# Pad conditioning: cut rate of rounded diamonds falls as the inverse square root of their number

**Result.** A conditioning disc presses $N$ equal spherical diamond tips of radius $R$ on a plastic pad with total load $F$. In shallow ploughing, where the front half of each contact carries the load, the total cross-section of the grooves is

$$
A_{\rm tot}\simeq\frac{4\sqrt2}{3}\,\frac{F^{3/2}}{N^{1/2}\,(\pi H)^{3/2}\,R}.
$$

Here $H$ is the ploughing hardness of the pad. At fixed $F$, $H$ and $R$, four times as many tips cut half as much. At fixed $N$, doubling the load multiplies the cut by $2^{3/2}$.

## Premises and conventions

1. **Tips.** The $N$ tips are rigid spheres of radius $R$ where they touch the pad. Their lowest points lie at one height on a rigid disc that stays level.
2. **Pad.** The surface ahead of each tip is flat and level. The pad flows plastically and does not spring back. Displaced material neither supports the tip above the original surface level nor refills the groove.
3. **Contact pressure.** Wherever pad and tip touch, the pad exerts a uniform normal pressure $H$. There is no shear traction on the interface. This pressure defines $H$.
4. **Motion.** All tips slide at the same constant speed $v$, on tracks that do not overlap. The vertical forces balance.
5. **Debris.** A fixed fraction $\eta$ of the groove volume leaves the pad. The rest is displaced but stays attached.
6. **Shallow contact.** The half-width $a$ of each groove, measured at the original surface, satisfies $a\ll R$. Steps 1 and 2 and the exact groove area in step 3 need only $a<R$.

The $x$ axis points along the motion of the tip, $y$ lies across the groove, and $z$ points upwards from the original pad surface. The symbol $\simeq$ marks the leading term for small $a/R$.

The cut rate is the pad volume removed per unit time. In a time $\Delta t$ the tips open a groove volume $A_{\rm tot}v\,\Delta t$, so premise 5 gives

$$
Q=\eta\,v\,A_{\rm tot}.
$$

With $\eta$ and $v$ fixed, the cut rate depends on load and tip number exactly as $A_{\rm tot}$ does.

## Step 1: why the front half carries the load

Put the origin on the original surface, directly below the centre of the sphere. The sphere meets the surface level in a circle of radius $a$, so its centre lies at height $\sqrt{R^2-a^2}$. Its underside is

$$
z_{\rm tip}(x,y)=\sqrt{R^2-a^2}-\sqrt{R^2-x^2-y^2}.
$$

This is below the original surface when $x^2+y^2<a^2$.

At a given $y$, the lowest part of the underside is at $x=0$. The passing tip therefore leaves a groove with the floor

$$
z_{\rm groove}(y)=\sqrt{R^2-a^2}-\sqrt{R^2-y^2},\qquad |y|<a.
$$

Behind the centre, where $x<0$, the gap between tip and floor is

$$
z_{\rm tip}-z_{\rm groove}=\sqrt{R^2-y^2}-\sqrt{R^2-x^2-y^2}>0.
$$

The pad does not spring back, so this gap stays open and the rear half carries no load. Ahead of the centre, the tip pushes the pad down from the original level to the groove floor. Contact there covers the whole front half of the submerged cap.

## Step 2: from load to groove width

Let $\theta$ be the angle from the downward vertical, seen from the centre of the sphere, and let $\varphi$ be the azimuth from the direction of motion. A surface element has area $R^2\sin\theta\,d\theta\,d\varphi$. The pressure on it has an upward component $H\cos\theta$.

The front half spans $-\pi/2<\varphi<\pi/2$. The rim of the contact lies at $\theta_a$, with $\sin\theta_a=a/R$. The load on one tip is therefore

$$
\begin{aligned}
f&=H R^2\int_{-\pi/2}^{\pi/2}d\varphi\int_0^{\theta_a}\sin\theta\cos\theta\,d\theta\\
&=H R^2\,\pi\,\frac{\sin^2\theta_a}{2}
=\frac{\pi}{2}Ha^2 .
\end{aligned}
$$

This is the pressure times the horizontal projection of the contact, a half-disc of area $\pi a^2/2$.

The tips are equal and the disc is level, so all tips sink to the same depth. They then have the same $a$ and carry the same load, $f=F/N$. Hence

$$
a^2=\frac{2F}{\pi HN}.
$$

Multiplication by $N$ gives $Na^2=2F/(\pi H)$. The total projected contact area is set by load and hardness and does not change when more tips share the load.

## Step 3: from groove width to groove area

The cross-section of one groove is the area between the original surface and the groove floor:

$$
\begin{aligned}
A_1&=\int_{-a}^{a}\left(\sqrt{R^2-y^2}-\sqrt{R^2-a^2}\right)dy\\
&=R^2\arcsin\frac aR+a\sqrt{R^2-a^2}-2a\sqrt{R^2-a^2}\\
&=R^2\,g(s),
\end{aligned}
$$

with

$$
s=\frac aR,\qquad g(s)=\arcsin s-s\sqrt{1-s^2}.
$$

To find the shallow limit together with its error, differentiate:

$$
g'(s)=\frac{1}{\sqrt{1-s^2}}-\frac{1-2s^2}{\sqrt{1-s^2}}
=\frac{2s^2}{\sqrt{1-s^2}} .
$$

Since $g(0)=0$,

$$
g(s)=\int_0^s\frac{2t^2}{\sqrt{1-t^2}}\,dt .
$$

For $0\le t\le s$ the factor $1/\sqrt{1-t^2}$ lies between $1$ and $1/\sqrt{1-s^2}$. Therefore

$$
\frac23s^3\le g(s)\le\frac{2}{3}\,\frac{s^3}{\sqrt{1-s^2}} .
$$

Both bounds approach $2s^3/3$ in ratio as $s\to0$. The shallow groove area is thus

$$
A_1\simeq\frac{2a^3}{3R}.
$$

The same result follows from a parabolic groove of depth $a^2/(2R)$ and width $2a$, whose area is two thirds of depth times width. The bounds also show that the shallow formula does not overestimate the area of the spherical groove. Its error follows from $s$ alone.

## Step 4: sum over the tips

The tracks do not overlap, so the groove areas add:

$$
A_{\rm tot}=NA_1\simeq\frac{2N}{3R}\,a^3
=\frac{2N}{3R}\left(\frac{2F}{\pi HN}\right)^{3/2}.
$$

With $2\cdot2^{3/2}=4\sqrt2$ and $N\cdot N^{-3/2}=N^{-1/2}$, this becomes

$$
\boxed{A_{\rm tot}\simeq\frac{4\sqrt2}{3}\,
\frac{F^{3/2}}{N^{1/2}(\pi H)^{3/2}R}}
$$

and the cut rate is

$$
Q\simeq\frac{4\sqrt2}{3}\,
\frac{\eta\,v\,F^{3/2}}{N^{1/2}(\pi H)^{3/2}R}.
$$

The units agree: $F/H$ is an area, so $(F/H)^{3/2}/R$ is a volume divided by a length.

## Where the square root comes from

Write the total as a product of two factors:

$$
A_{\rm tot}\simeq\left(Na^2\right)\left(\frac{2a}{3R}\right).
$$

The first factor is fixed by $F/H$. The second is proportional to the slope $a/R$ at the edge of the contact. Sharing the load among more tips makes each contact narrower as $N^{-1/2}$. A narrower contact on a sphere is also flatter, and it displaces less pad for the same projected contact area.

A family of tip shapes shows that the rounding is essential. Let the tip profile be $z=Cr^n$ with $n>0$, where $r$ is the distance from its axis. The vertical force is again $H$ times the projected half-disc, so $a$ is unchanged. The groove area is

$$
A_1=2\int_0^a C\left(a^n-y^n\right)dy=\frac{2n}{n+1}\,C\,a^{n+1}.
$$

With $a\propto(F/N)^{1/2}$, the total scales as

$$
A_{\rm tot}\propto F^{(n+1)/2}\,N^{(1-n)/2}.
$$

| Tip shape | $n$ | Load dependence | Number dependence |
|---|---:|---:|---:|
| Cone | 1 | $F$ | none |
| Shallow sphere | 2 | $F^{3/2}$ | $N^{-1/2}$ |

A cone has the same slope at every depth, so dividing the load among cones leaves the total groove area unchanged. For the shallow sphere, $C=1/(2R)$ and $n=2$ return $A_1=2a^3/(3R)$.

## What is held fixed

The inverse square root belongs to a fixed *total* load. If the load per tip $f$ is fixed instead, then $F=Nf$ and

$$
A_{\rm tot}\simeq\frac{4\sqrt2}{3}\,\frac{N f^{3/2}}{(\pi H)^{3/2}R},
$$

which rises in proportion to $N$. A comparison of two discs must therefore state which load is held fixed.

The decrease at fixed total load does not depend on the shallow limit. Inserting $N=2F/(\pi Ha^2)$ into $A_{\rm tot}=NR^2g(s)$ gives, for any $a<R$,

$$
A_{\rm tot}=\frac{2F}{\pi H}\,\frac{g(s)}{s^2},\qquad
\frac{g(s)}{s^2}=2s\int_0^1\frac{u^2\,du}{\sqrt{1-s^2u^2}} .
$$

The last expression follows from $t=su$ in the integral for $g$, and it increases with $s$. More tips mean a smaller $s$, hence a smaller total area. The shallow limit supplies the exponent $-1/2$.

## Unequal loads

Now drop the equal heights of premise 1 and let tip $i$ carry the load $f_i$, with $\sum_i f_i=F$. If every contact is shallow, steps 2 and 3 apply to each tip:

$$
A_{\rm tot}\simeq\frac{2}{3R}\left(\frac{2}{\pi H}\right)^{3/2}\sum_i f_i^{3/2}.
$$

The function $f^{3/2}$ is strictly convex for $f>0$. Jensen's inequality then gives

$$
\sum_{i=1}^N f_i^{3/2}\ge N\left(\frac FN\right)^{3/2},
$$

with equality when all loads are equal. Equal sharing therefore gives the smallest cut for a given $N$ and $F$. The boxed formula still applies if $N$ is replaced by the effective number

$$
N_{\rm eff}=\frac{F^3}{\left(\sum_i f_i^{3/2}\right)^2}\le N .
$$

## A check through the drag force

The pressure on the front half also opposes the motion. Its component along the motion is $H\sin\theta\cos\varphi$ in magnitude, so the drag on one tip is

$$
\begin{aligned}
D_1&=HR^2\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi\int_0^{\theta_a}\sin^2\theta\,d\theta\\
&=HR^2\left(\theta_a-\sin\theta_a\cos\theta_a\right)=HA_1 .
\end{aligned}
$$

The last equality uses $\theta_a=\arcsin s$. The work per sliding distance is $D_1$ and the groove volume per sliding distance is $A_1$, so the work per groove volume is $H$. For all tips together,

$$
\frac{D_{\rm tot}}{F}=\frac{HA_{\rm tot}}{F}\simeq\frac{4a}{3\pi R}.
$$

Since $a\propto N^{-1/2}$ at fixed load, the ploughing drag falls with tip number in the same way as the cut rate.

## Numerical illustration: a worn disc on a hard polyurethane pad

Take a worn disc of diameter 100 mm with tips of radius $R=$ 10 µm, pressed on the pad with $F=$ 5 N and sliding at $v=$ 0.5 m/s. The pad is a model of a hard polyurethane pad with an assumed ploughing hardness $H=$ 100 MPa. The number of load-bearing tips is assumed to be $N=$ 5000, and the removed fraction is assumed to be $\eta=$ 0.1. The results belong to this model.

**Groove width and depth.** Each tip carries $F/N=$ 1 mN. Step 2 gives

$$
a=\sqrt{\frac{2F}{\pi HN}},
$$

which is 2.52 µm. The ratio $a/R$ is 0.252, and the shallow groove depth $a^2/(2R)$ is 0.318 µm.

**Room for the tracks.** Side by side, the grooves would occupy a width $2Na$ of 25.2 mm. This is less than the disc diameter, so separate parallel tracks fit within the width of the disc.

**Groove area and cut rate.** The boxed formula gives $A_{\rm tot}=$ 0.00535 mm². The cut rate is then $Q=\eta vA_{\rm tot}=$ 0.268 mm³/s.

**Error of the shallow formula.** The spherical groove area $NR^2g(a/R)$ is larger than the shallow value by 2.0 %.

**More tips at the same load.** With $4N=$ 20000 tips and the other inputs unchanged, the shallow cut rate is 0.134 mm³/s, half of the previous value.

The shallow formula is compared with the full spherical groove area in the plot of cut rate against tip number, at fixed total load $F=$ 5 N, with $R=$ 10 µm, $H=$ 100 MPa, $v=$ 0.5 m/s and $\eta=$ 0.1. On the logarithmic axes the shallow result is a straight line of slope $-1/2$. The full result lies well above it when few tips share the load and approaches it as $N$ grows and the contacts become shallow.

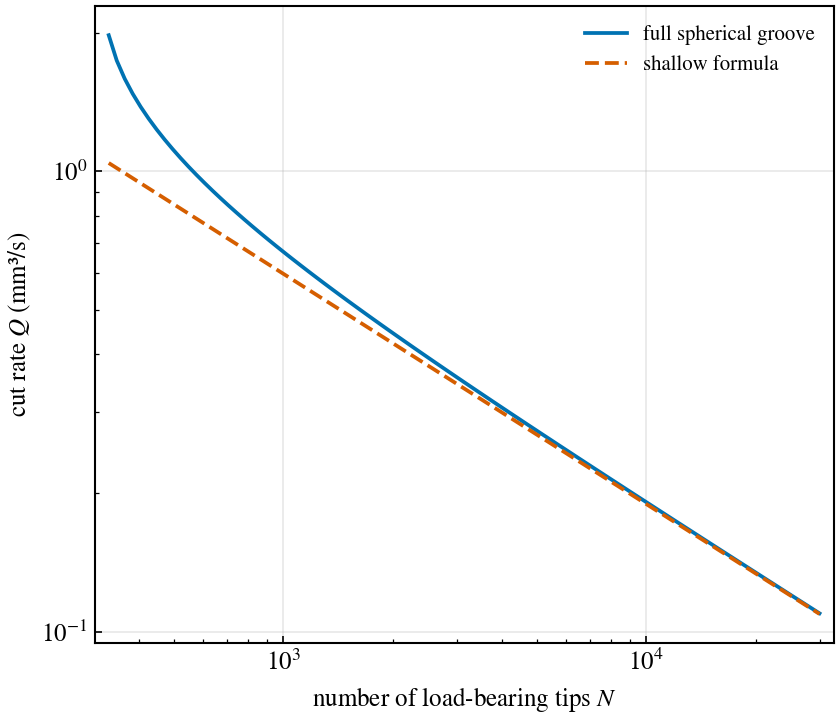

